# A critical layer in a rising field

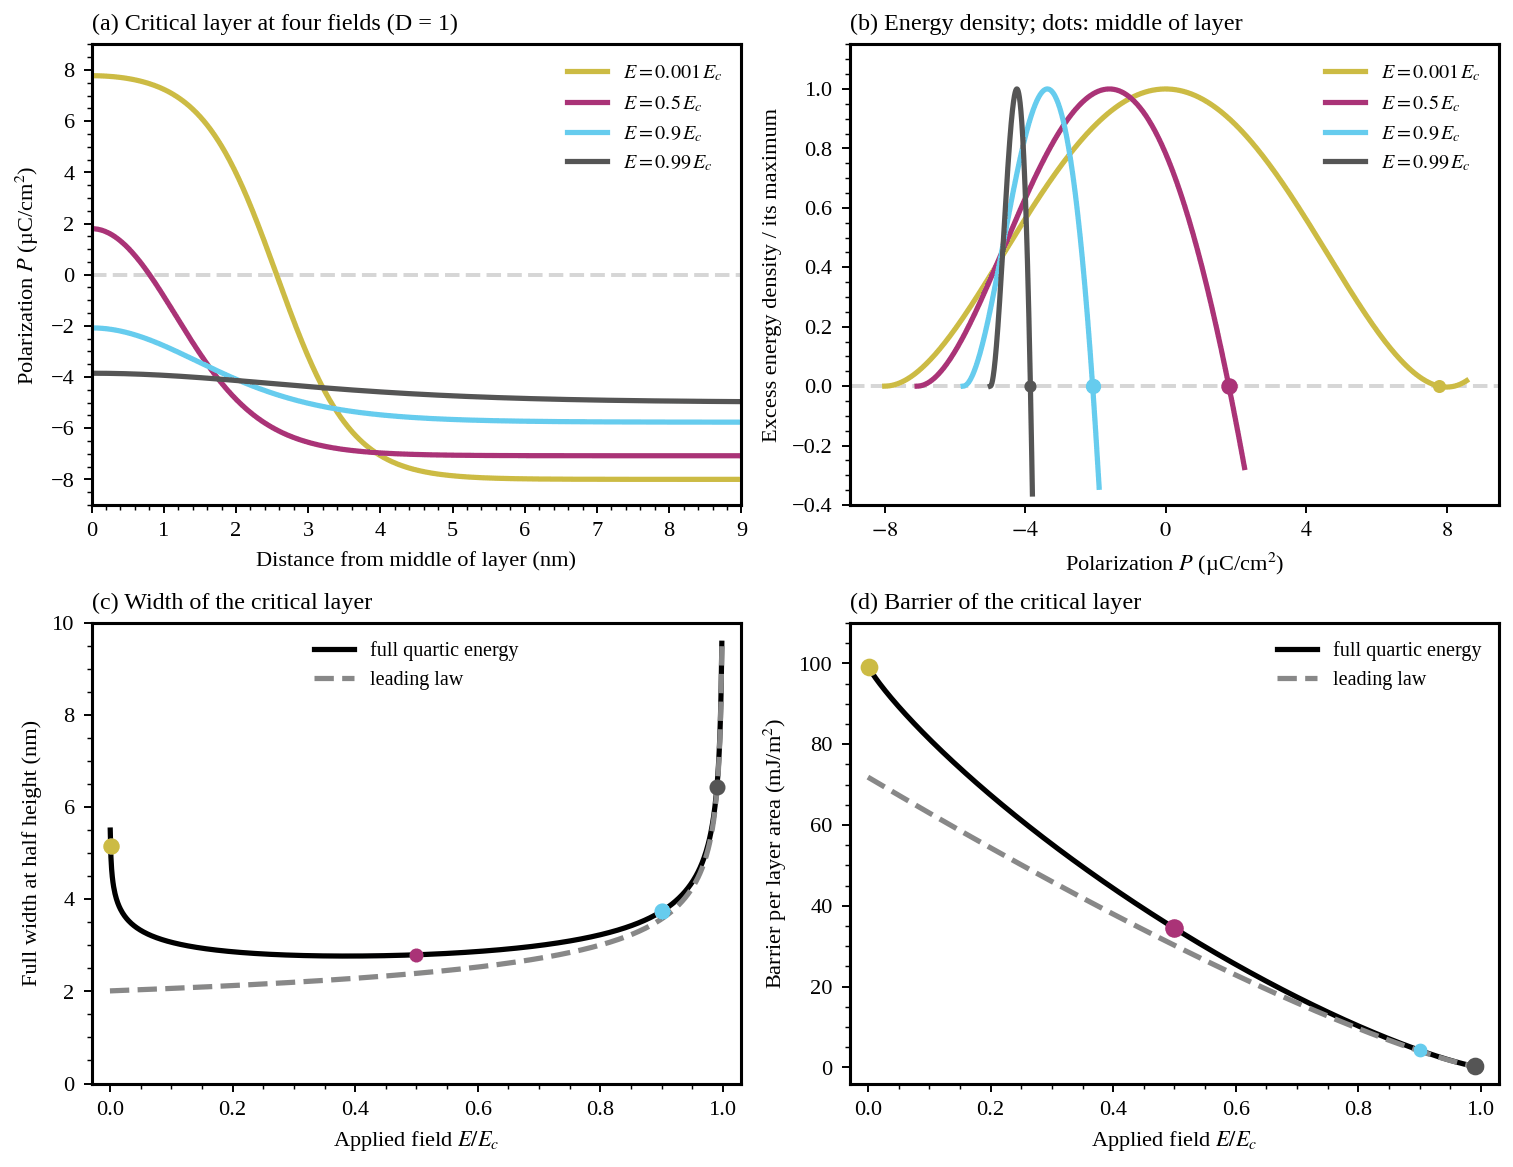

A ferroelectric with negative polarization $P$ is held in a positive field $E$. Let $P$ vary along only one direction, $x$. The lowest-energy route to the switched state then leads over a critical layer: a planar, unstable profile, symmetric about its middle, at the top of the energy barrier. The curves come from a mean-field Landau model with a quartic energy and a gradient term $\frac g2(dP/dx)^2$, without long-range electrostatic or elastic forces. The parameters are rough values for a thin polymer film. At $E_c$ the uniform state loses stability.

Follow the critical layer as the field is raised.

## Questions

1. The field axes show only $E/E_c$. Use the magenta layer to find $E_c$ in MV/cm.
2. Raise the field to $0.9E_c$. From the layer's height and width, predict the new slope of the barrier curve, then check it in panel (d).
3. The yellow and dark grey layers are both wider than the magenta one. What sets the width in each case?

## Solution

**1.** The layer and the uniform state are both stationary, so small changes in their profiles don't alter their energies to first order. Only the term $-EP$ contributes to the change of the barrier $\Delta F$ per area:

$$\frac{d\Delta F}{dE}=-M,\qquad M=\int (P-P_\infty)\,dx,$$

where $P_\infty$ is the polarization far from the layer.

In panel (a), the magenta curve's heights above its far level at 0, 1, 2, 3 and 4 nm are about 8.9, 6.2, 2.2, 0.5 and 0.1 µC/cm². The trapezoidal rule, doubled for the other half, gives

$$M\approx 2(4.45+6.2+2.2+0.5+0.1)\approx 27\ \text{µC/cm}^2\,\text{nm}=2.7\times10^{-10}\ \text{C/m}.$$

In panel (d), the black curve falls from about 44 to 25 mJ/m² between 0.4 and 0.6, a slope of 95 mJ/m² per unit of $E/E_c$. Hence

$$E_c\approx\frac{0.095}{2.7\times10^{-10}}\ \text{V/m}\approx3.5\ \text{MV/cm}.$$

**2.** From magenta to light blue, the height shrinks by a factor of 0.42, while the width in panel (c) grows by 1.3. If the shape changes little, $M$ falls to about 0.55 of its value, and the slope to about 52 mJ/m². A chord of the black curve from 0.8 to 1.0 gives about 50. The loss of height outweighs the broadening, so the barrier becomes less sensitive to field.

**3.** Stationarity requires $\frac g2(dP/dx)^2=\Delta W$, the excess energy density.

*Yellow:* find its dot in panel (b) and look at the curve's shape there. $\Delta W$ stays close to zero around a second minimum, so $P$ changes slowly. The middle is an almost reversed slab, and the width is mainly the distance between its two walls.

*Dark grey:* no second minimum lies near the dot. The clue is the long tail in panel (a). Its decay length is $\sqrt{g/\kappa}$, where $\kappa$ is the curvature of the energy density at the uniform state. As $E\to E_c$, $\kappa\to0$ and the whole profile spreads. Panel (b) hides this softening because each curve is divided by its own maximum.